\section*{The fourth virial coefficient from the PY and HNC closures}

\subsection*{Premises and conventions}

\paragraph{Fluid.} A classical one-component fluid is homogeneous and isotropic in $d$ dimensions, with number density $\rho$, pressure $p$ and $\beta=1/(k_{\mathrm B}T)$. Its potential energy is a sum of pair terms $\phi(r)$ that do not depend on $\rho$. Define the Mayer function and its dilation derivative,
\begin{equation}
f(r)=e^{-\beta\phi(r)}-1,\qquad u(r)=\mathbf r\cdot\nabla f=r f'(r).
\end{equation}
We assume that $f$ is bounded and that $f$ and $u$ are absolutely integrable. A jump of $f$, as at a hard core, is read as the limit of steep smooth potentials and puts a delta shell into $u$.

Integrals without limits run over all space, a star denotes convolution, and $f_{ij}=f(r_{ij})$ with $r_{ij}=|\mathbf r_i-\mathbf r_j|$. Expansions in $\rho$ are formal power series at fixed temperature, compared order by order. The virial coefficients are defined by
\begin{equation}\label{eq:series}
Z=\frac{\beta p}{\rho}=1+B_2\rho+B_3\rho^2+B_4\rho^3+\dots
\end{equation}

\paragraph{Correlation functions.} Let $g$ be the pair distribution function, $h=g-1$, and let $y$ be the cavity function, $g=(1+f)y$. The Ornstein--Zernike equation defines the direct correlation function $c$ and the indirect one, $\gamma$:
\begin{equation}\label{eq:oz}
\gamma\equiv h-c=\rho\,c*h .
\end{equation}
These definitions give
\begin{equation}\label{eq:hc}
c=fy+(y-1-\gamma),\qquad h=c+\gamma .
\end{equation}

\paragraph{Closures.} A relation between $y$ and $\gamma$ closes the equations. We take from cluster theory the theorem that the true fluid obeys $y=e^{\gamma+b}$, where the bridge function $b$ is the sum of the bridge diagrams. Its series begins with
\begin{equation}\label{eq:bridge}
b=\tfrac12\rho^2W+O(\rho^3),\qquad
W(r_{12})=\int f_{13}f_{32}f_{14}f_{42}f_{34}\,d\mathbf r_3\,d\mathbf r_4 .
\end{equation}
The hypernetted-chain (HNC) and Percus--Yevick (PY) closures are defined by
\begin{equation}
\text{HNC:}\quad y=e^{\gamma},\qquad\qquad \text{PY:}\quad y=1+\gamma .
\end{equation}

\paragraph{Routes to the pressure.} The virial theorem for pair forces reads $Z=1-(\beta\rho/2d)\int g\,r\phi'\,d\mathbf r$. Since $f'=-\beta\phi'(1+f)$, it becomes
\begin{equation}\label{eq:vir}
Z=1+\frac{\rho}{2d}\int u\,y\,d\mathbf r .
\end{equation}
The compressibility theorem reads $(\partial\beta p/\partial\rho)^{-1}=1+\rho\int h\,d\mathbf r$. Integrating \eqref{eq:oz} over space gives $(1+\rho\int h\,d\mathbf r)(1-\rho\int c\,d\mathbf r)=1$, so
\begin{equation}\label{eq:comp}
\frac{\partial\beta p}{\partial\rho}=1-\rho\int c\,d\mathbf r .
\end{equation}
Write $y=\sum_n y_n\rho^n$, and likewise for $c$, $h$ and $\gamma$. By \eqref{eq:series}, the coefficient of $\rho^{n-1}$ is $B_n$ in \eqref{eq:vir} and $nB_n$ in \eqref{eq:comp}. The virial route (superscript $v$) and the compressibility route (superscript $c$) therefore give
\begin{equation}\label{eq:routes}
B_n^{v}=\frac1{2d}\int u\,y_{n-2}\,d\mathbf r,\qquad
B_n^{c}=-\frac1n\int c_{n-2}\,d\mathbf r .
\end{equation}
For $B_4$ we need $y$ and $c$ through second order.

\subsection*{Density expansion}

The right side of \eqref{eq:oz} carries a factor $\rho$, so $\gamma_0=0$. Expanding the exponentials puts the three closures into one form,
\begin{equation}\label{eq:closure}
y=1+\rho\gamma_1+\rho^2\left(\gamma_2+\frac{\lambda}{2}\gamma_1^2+\frac{\mu}{2}W\right)+O(\rho^3),
\end{equation}
with $(\lambda,\mu)=(0,0)$ for PY, $(1,0)$ for HNC and $(1,1)$ for the true fluid. Equation \eqref{eq:oz} fixes $\gamma_n$ from lower orders of $c$ and $h$. Then \eqref{eq:closure} gives $y_n$, and \eqref{eq:hc} gives $c_n$ and $h_n$. The series is thus determined by recursion.

\paragraph{Order zero.} Here $y_0=1$ and $c_0=h_0=f$.

\paragraph{First order.} Equation \eqref{eq:oz} gives $\gamma_1=c_0*h_0$. With $A=f*f$,
\begin{equation}\label{eq:first}
\gamma_1=y_1=A,\qquad c_1=fA,\qquad h_1=fA+A .
\end{equation}
Neither $\lambda$ nor $\mu$ has entered so far.

\paragraph{Second order.} Convolution is commutative, so
\begin{equation}
\gamma_2=c_0*h_1+c_1*h_0=C+2Q,\qquad C=f*A,\qquad Q=f*(fA).
\end{equation}
Written out over the field points 3 and 4,
\begin{equation}\label{eq:open}
\begin{aligned}
C(r_{12})&=\int f_{14}f_{43}f_{32}\,d\mathbf r_3\,d\mathbf r_4,\\
Q(r_{12})&=\int f_{13}f_{14}f_{43}f_{32}\,d\mathbf r_3\,d\mathbf r_4,\\
A(r_{12})^2&=\int f_{13}f_{32}f_{14}f_{42}\,d\mathbf r_3\,d\mathbf r_4 .
\end{aligned}
\end{equation}
Equations \eqref{eq:closure} and \eqref{eq:hc} now give
\begin{equation}\label{eq:y2}
y_2=C+2Q+\tfrac12\left(\lambda A^2+\mu W\right),
\end{equation}
\begin{equation}\label{eq:c2}
c_2=f\,(C+2Q)+\tfrac12(1+f)\left(\lambda A^2+\mu W\right).
\end{equation}
The functions $A$, $C$, $Q$ and $W$ are overlap integrals of shifted bounded, integrable functions, hence continuous. Their integrals against a delta shell in $u$ are therefore defined.

\subsection*{Graph integrals}

To a connected graph $G$ on $n$ points assign the product of one factor $f_{ij}$ for each bond, integrated over all points but one:
\begin{equation}\label{eq:graph}
I_G=\int\prod_{(ij)\in G}f_{ij}\;d\mathbf r_2\cdots d\mathbf r_n .
\end{equation}
The integral converges absolutely: take the bond vectors of a spanning tree as variables and bound the remaining bonds by $\sup|f|$. By translation invariance it does not matter which point is held fixed, so $I_G$ is independent of the labelling.

Five graphs occur, indexed by their number of bonds. They are the single bond $I_1$, the triangle $I_3$, and three graphs on four points:
\begin{equation}
\begin{aligned}
I_4&=\int f_{12}f_{23}f_{34}f_{41}\,d\mathbf r_2\,d\mathbf r_3\,d\mathbf r_4 &&\text{(ring)},\\
I_5&=\int f_{12}f_{23}f_{34}f_{41}f_{13}\,d\mathbf r_2\,d\mathbf r_3\,d\mathbf r_4 &&\text{(ring with a diagonal)},\\
I_6&=\int f_{12}f_{23}f_{34}f_{41}f_{13}f_{24}\,d\mathbf r_2\,d\mathbf r_3\,d\mathbf r_4 &&\text{(complete graph)}.
\end{aligned}
\end{equation}

Add the bond $f_{12}$ to each integrand in \eqref{eq:open} and \eqref{eq:bridge}. Then $C$ becomes the ring 1-2-3-4. The function $Q$ becomes that ring with the diagonal $f_{13}$, so the added bond is a \emph{side}. The function $A^2$ becomes the ring 1-3-2-4 with the added bond as its \emph{diagonal}. The function $W$ becomes the complete graph. Without the added bond, $A^2$ is the ring 1-3-2-4 and $W$ is that ring with the diagonal $f_{34}$. Hence, omitting $d\mathbf r$,
\begin{equation}\label{eq:ident}
\begin{gathered}
\int f=I_1,\qquad \int fA=I_3,\qquad \int fC=\int A^2=I_4,\\
\int fQ=\int fA^2=\int W=I_5,\qquad \int fW=I_6 .
\end{gathered}
\end{equation}

\subsection*{Compressibility route}

Insert $c_0=f$ and $c_1=fA$ into \eqref{eq:routes}:
\begin{equation}\label{eq:b23c}
B_2^c=-\tfrac12I_1,\qquad B_3^c=-\tfrac13I_3 .
\end{equation}
Integrate \eqref{eq:c2} term by term with \eqref{eq:ident}:
\begin{equation}
\int c_2=I_4+2I_5+\frac\lambda2(I_4+I_5)+\frac\mu2(I_5+I_6).
\end{equation}
Multiplication by $-1/4$ gives
\begin{equation}\label{eq:b4c}
B_4^c=-\frac{2+\lambda}{8}\,I_4-\frac{4+\lambda+\mu}{8}\,I_5-\frac\mu8\,I_6 .
\end{equation}

\subsection*{A dilation sum rule}

The virial route produces the same graphs with one bond $f$ replaced by $u$. Let $U_{G,e}$ be the integral \eqref{eq:graph} with this replacement on the bond $e$. It converges absolutely, because the spanning tree can be chosen to contain $e$.

Replace every $f(r)$ in \eqref{eq:graph} by $f(sr)$ with $s>0$. The substitution $\mathbf r_k\to\mathbf r_k/s$ in the $n-1$ integrations gives
\begin{equation}
\int\prod_{(ij)\in G}f(s\,r_{ij})\;d\mathbf r_2\cdots d\mathbf r_n=s^{-(n-1)d}\,I_G .
\end{equation}
Differentiate at $s=1$, where $\partial f(sr)/\partial s=u(r)$. The product rule marks each bond once:
\begin{equation}\label{eq:rule}
\sum_{e\in G}U_{G,e}=-(n-1)\,d\,I_G .
\end{equation}

If a relabelling maps $G$ onto itself and one bond onto another, the two bonds have the same $U_{G,e}$. In the triangle, the ring and the complete graph all bonds are equivalent in this sense. Together with the single bond, these graphs give
\begin{equation}\label{eq:equal}
\int u=-d\,I_1,\quad 3\int uA=-2d\,I_3,\quad 4\int uC=-3d\,I_4,\quad 6\int uW=-3d\,I_6 .
\end{equation}
The ring with a diagonal has two classes of bonds. Its four sides are mapped onto one another by exchanging the ends of the diagonal, or the other two points, and each contributes $\int uQ$. The diagonal contributes $\int uA^2$. Thus
\begin{equation}\label{eq:diamond}
4\int uQ+J=-3d\,I_5,\qquad J\equiv\int uA^2 .
\end{equation}

\subsection*{Virial route}

Insert $y_0=1$ and $y_1=A$ into \eqref{eq:routes} and use \eqref{eq:equal}:
\begin{equation}
B_2^v=-\tfrac12I_1,\qquad B_3^v=-\tfrac13I_3 .
\end{equation}
These agree with \eqref{eq:b23c} and contain neither $\lambda$ nor $\mu$. So PY and HNC give the true $B_2$ and $B_3$ by both routes.

At the next order, \eqref{eq:y2} gives
\begin{equation}
B_4^v=\frac1{2d}\left[\int uC+2\int uQ+\frac{\lambda}{2}J+\frac{\mu}{2}\int uW\right].
\end{equation}
By \eqref{eq:equal}, the first term in the bracket is $-3dI_4/4$ and the last is $-\mu dI_6/4$. By \eqref{eq:diamond}, the second is $-3dI_5/2-J/2$. Therefore
\begin{equation}\label{eq:b4v}
B_4^v=-\frac38I_4-\frac34I_5-\frac\mu8I_6+\frac{\lambda-1}{4d}\,J .
\end{equation}
For $\lambda=1$ the integral $J$ cancels: the terms $2Q$ and $A^2/2$ of $y_2$ then weight sides and diagonal in the ratio $4:1$ of the sum rule \eqref{eq:diamond}.

\subsection*{The 3/2 relation}

For the true fluid, $\lambda=\mu=1$, equations \eqref{eq:b4c} and \eqref{eq:b4v} coincide and give Mayer's formula,
\begin{equation}\label{eq:true}
B_4=-\tfrac18\left(3I_4+6I_5+I_6\right).
\end{equation}
For the two closures they give
\begin{equation}\label{eq:four}
\begin{aligned}
B_4^{\mathrm{PY},c}&=-\tfrac14I_4-\tfrac12I_5, &
B_4^{\mathrm{PY},v}&=-\tfrac38I_4-\tfrac34I_5-\frac{J}{4d},\\
B_4^{\mathrm{HNC},c}&=-\tfrac38I_4-\tfrac58I_5, &
B_4^{\mathrm{HNC},v}&=-\tfrac38I_4-\tfrac34I_5 .
\end{aligned}
\end{equation}
The first and the last entry are multiples of the same combination $I_4+2I_5$, with factors $-1/4$ and $-3/8$. Hence
\begin{equation}\label{eq:main}
\boxed{\,B_4^{\mathrm{HNC},v}=\tfrac32\,B_4^{\mathrm{PY},c}\,}
\end{equation}
This holds in every dimension, at every temperature and for every density-independent pair potential whose $f$ and $u$ satisfy the premises. No assumption on the sign of $\phi$ was used.

\paragraph{Relation to the true coefficient.} Comparing \eqref{eq:true} with \eqref{eq:four},
\begin{equation}\label{eq:error}
B_4=B_4^{\mathrm{HNC},v}-\tfrac18I_6=B_4^{\mathrm{PY},c}-\tfrac18\left(I_4+2I_5+I_6\right).
\end{equation}
For $\phi\ge0$ we have $f\le0$, so the product of six bonds is non-negative and $I_6\ge0$. The HNC virial value is then an upper bound on $B_4$.

\paragraph{Route dependence.} The two routes differ by
\begin{equation}\label{eq:gaps}
B_4^{\mathrm{HNC},v}-B_4^{\mathrm{HNC},c}=-\frac{I_5}{8},\qquad
B_4^{\mathrm{PY},v}-B_4^{\mathrm{PY},c}=-\frac{I_4+2I_5}{8}-\frac{J}{4d}.
\end{equation}
One example shows that neither difference vanishes identically. Take $f=-e^{-r^2/a^2}$ with a length $a$. Gaussian integration gives $A=(\pi a^2/2)^{d/2}e^{-r^2/(2a^2)}$. With $q=(\pi a^2/2)^{3d/2}$, equations \eqref{eq:ident} and \eqref{eq:diamond} give $I_4=2^{d/2}q$, $I_5=-q$ and $J=qd/2$. The HNC difference is $q/8$ and the PY difference is $-(2^{d/2}-1)q/8$. Both are nonzero for every $d\ge1$.

\subsection*{Hard rods}

Take $d=1$ and rods of length $\sigma$, so that $f=-1$ for $|x|<\sigma$ and $f=0$ otherwise. The two jumps of $f$ give
\begin{equation}\label{eq:urod}
u(x)=\sigma\left[\delta(x-\sigma)+\delta(x+\sigma)\right].
\end{equation}

\paragraph{Equation of state.} Put $N$ rods in a segment of length $L$ and order their centres. The shift $x_k\to x_k-(k-\tfrac12)\sigma$ maps them onto $N$ ordered points in a segment of length $L-N\sigma$, with configuration integral $(L-N\sigma)^N/N!$. Its logarithmic derivative with respect to $L$ is $\beta p$, so
\begin{equation}\label{eq:tonks}
Z=\frac1{1-\eta},\qquad \eta=\rho\sigma,\qquad B_n=\sigma^{n-1}.
\end{equation}
This result uses no graphs and serves to check them.

\paragraph{Overlap functions.} All functions are even, so take $x\ge0$. A point overlaps rods centred at $0$ and at $x$ if it lies in the interval $(x-\sigma,\sigma)$, overlap meaning that the bond equals $-1$. Hence $A=2\sigma-x$ for $x\le2\sigma$, and $A=0$ beyond. For $0\le x\le\sigma$,
\begin{equation}\label{eq:rodfun}
\begin{aligned}
C(x)&=-\int_{x-\sigma}^{x+\sigma}\left(2\sigma-|x'|\right)dx'=x^2-3\sigma^2,\\
Q(x)&=\int_{x-\sigma}^{\sigma}\left(2\sigma-|x'|\right)dx'=3\sigma^2-\sigma x-\tfrac12x^2,\\
W(x)&=-\left[(2\sigma-x)^2-(\sigma-x)^2\right]=2\sigma x-3\sigma^2 .
\end{aligned}
\end{equation}
In $W$, the points 3 and 4 both lie in the overlap interval, and so fill a square of side $2\sigma-x$. The bond $f_{34}$ equals $-1$ on that square except in two corner triangles of total area $(\sigma-x)^2$. For $x\ge\sigma$ the interval is no longer than $\sigma$ and the triangles are absent:
\begin{equation}\label{eq:cancel}
W=-A^2\qquad(|x|\ge\sigma).
\end{equation}

\paragraph{Graph values.} From \eqref{eq:ident}, $I_1=-2\sigma$ and $I_3=-2\int_0^\sigma A\,dx=-3\sigma^2$. So $B_2=\sigma$ and $B_3=\sigma^2$, as \eqref{eq:tonks} requires. On four points,
\begin{equation}\label{eq:rodI}
\begin{aligned}
I_4&=2\int_0^{2\sigma}A^2\,dx=\tfrac{16}{3}\sigma^3, &
I_5&=-2\int_0^{\sigma}A^2\,dx=-\tfrac{14}{3}\sigma^3,\\
I_6&=-2\int_0^{\sigma}W\,dx=4\sigma^3, &
J&=2\sigma A(\sigma)^2=2\sigma^3 .
\end{aligned}
\end{equation}
The contact values in \eqref{eq:rodfun} give $\int uC=-4\sigma^3$, $\int uQ=3\sigma^3$ and $\int uW=-2\sigma^3$. These satisfy the sum rules \eqref{eq:equal} and \eqref{eq:diamond}, which confirms them directly for this discontinuous $f$.

\paragraph{Fourth coefficients.} Inserting \eqref{eq:rodI} into \eqref{eq:b4c} and \eqref{eq:b4v},
\begin{equation}\label{eq:rodB}
B_4^c=\left(1-\frac{\lambda-\mu}{12}\right)\sigma^3,\qquad
B_4^v=\left(1+\frac{\lambda-\mu}{2}\right)\sigma^3 .
\end{equation}
For the true fluid both equal $\sigma^3$, in agreement with \eqref{eq:tonks}. PY also has $\lambda=\mu$, so it gives the true $B_4$ by both routes. The reason is \eqref{eq:cancel}: the sum $(A^2+W)/2$ that PY omits vanishes at contact, where $u$ is concentrated, and outside the core, where $1+f$ is nonzero. HNC keeps $A^2/2$ without $W/2$ and loses this cancellation. It gives $11\sigma^3/12$ by compressibility and $3\sigma^3/2$ by the virial route, the latter as \eqref{eq:main} demands.

From contact outward the curves $A^2/2$ and $W/2$, plotted for hard rods in units of $\sigma^2$ against $x/\sigma$, are mirror images of each other. Their sum, which PY omits, equals $(\sigma-x)^2/2$ inside the core and is zero for $x\ge\sigma$, so neither route detects its absence in $B_4$. The term $A^2/2$ that HNC keeps alone is still $\sigma^2/2$ at contact and vanishes only at $x=2\sigma$, which shifts $B_4$ in both routes.

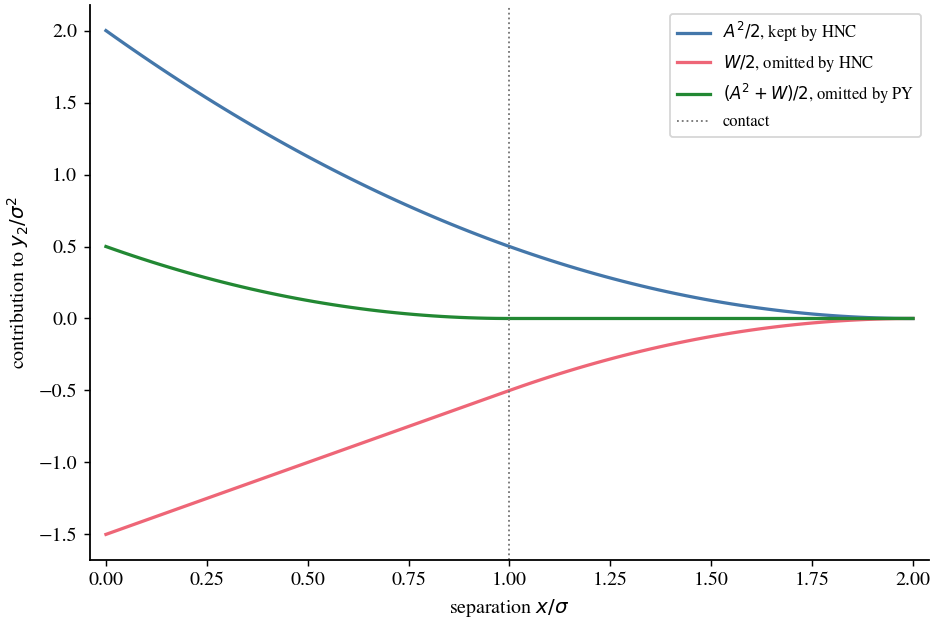

\paragraph{Numerical illustration.} Take model rods of assumed length $\sigma$ = 0.5 nm at $T$ = 300 K and a line density $\rho$ = 0.3 nm$^{-1}$, so that $\eta$ = 0.15. Then $I_4$ = 0.6667 nm$^3$, $I_5$ = -0.5833 nm$^3$, $I_6$ = 0.5000 nm$^3$ and $J$ = 0.2500 nm$^3$. The table lists the coefficients \eqref{eq:true} and \eqref{eq:four}, the truncated series $Z_4=1+\eta+\eta^2+B_4\rho^3$, and the pressure $p_4=\rho k_{\mathrm B}TZ_4$, which in one dimension is an energy per length.

\begin{center}
\begin{tabular}{lcccc}
\hline
Closure and route & $B_4/\sigma^3$ & $B_4$ (nm$^3$) & $Z_4$ & $p_4$ (meV/nm)\\
\hline
True fluid & $1$ & 0.1250 & 1.17588 & 9.120\\
PY, compressibility & $1$ & 0.1250 & 1.17588 & 9.120\\
PY, virial & $1$ & 0.1250 & 1.17588 & 9.120\\
HNC, compressibility & $11/12$ & 0.1146 & 1.17559 & 9.117\\
HNC, virial & $3/2$ & 0.1875 & 1.17756 & 9.133\\
\hline
\end{tabular}
\end{center}

The closed form \eqref{eq:tonks} gives $Z$ = 1.17647, which lies above the true $Z_4$ by the truncation remainder $\eta^4/(1-\eta)$ = 0.00060. The HNC virial value of $Z_4$ lies above the true $Z_4$ by the larger amount $\eta^3/2$ = 0.00169. Its fourth coefficient exceeds the true one by $I_6/8$ = 0.0625 nm$^3$, as \eqref{eq:error} states, and the ratio $B_4^{\mathrm{HNC},v}/B_4^{\mathrm{PY},c}$ is 1.5.